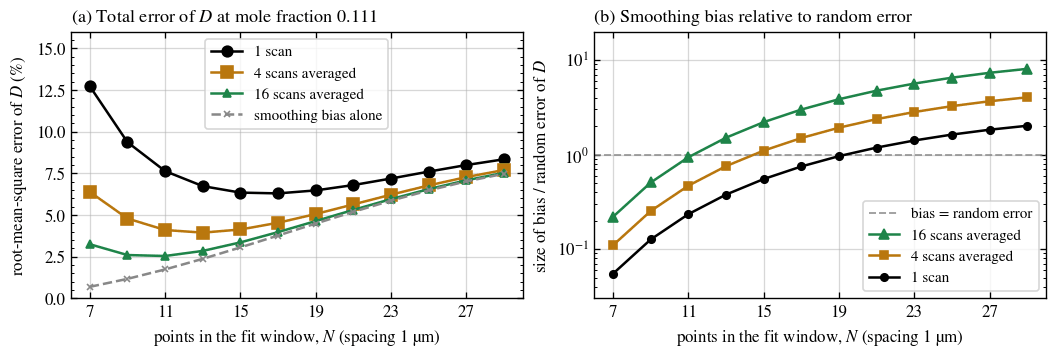

**Exercise**

A model diffusion couple joins alloys of mole fraction 0.30 and 0.10. Its interdiffusion coefficient $D$ is extracted from computed composition profiles with added noise of 0.001 in mole fraction per point. The local slope comes from a quadratic fitted to $N$ neighbouring points. The fit smooths the profile, which leaves a bias in $D$ that is the same in every scan. The random error is independent from scan to scan.

You are planning a measurement on such a couple and need $D$ at mole fraction 0.111 with a root-mean-square error of at most 2 %. Scanning time is expensive.

1. Which of the plotted windows can never meet the target, however many scans are averaged?
2. Choose the plotted window that meets it with the fewest scans, and estimate that number.
3. For your window, use panel (b) to find the number of scans at which bias and random error become equal. On which side of this point does your plan lie?

**Solution**

**1.** Averaging lowers each solid curve in panel (a) only towards the grey dashed one. Every window whose grey cross lies above 2 % is therefore excluded. This removes $N=13$ and all wider windows, leaving 7, 9 and 11.

**2.** Let $b$ be the bias, $E_1$ the total error for one scan and $E$ the target. Bias and random error add in squares, and averaging $n$ scans divides the squared random error by $n$. Hence

$$n=\frac{E_1^2-b^2}{E^2-b^2}.$$

For $N=9$, the black and grey curves give $E_1\approx9.4\,\%$ and $b\approx1.2\,\%$:

$$n\approx\frac{88.4-1.4}{4.0-1.4}\approx34.$$

The same two readings at $N=7$ lead to about 46 scans: the bias is small, but there is much more noise to average away. At $N=11$ the noise is lower, but the bias uses up most of the allowed error. Reading $b$ as 1.7 % gives about 50 scans, and reading it as 1.8 % gives about 70.

Choose **$N=9$ with about 34 scans**, plus a few in reserve for the reading error. This continues a trend in panel (a), where the minimum of the solid curves moves to narrower windows as more scans are averaged.

**3.** The ratio in panel (b) grows as $\sqrt n$, because only its denominator shrinks. The black curve at $N=9$ reads about 0.13, so the ratio reaches 1 at

$$n\approx\left(\frac{1}{0.13}\right)^2\approx60.$$

The plan lies below this, with a ratio of $0.13\sqrt{34}\approx0.76$. Random error is still the larger part, but the bias is already comparable, so an error bar taken from the scatter between scans alone would be too small. Well beyond 60 scans, a narrower window would be a better investment than more averaging.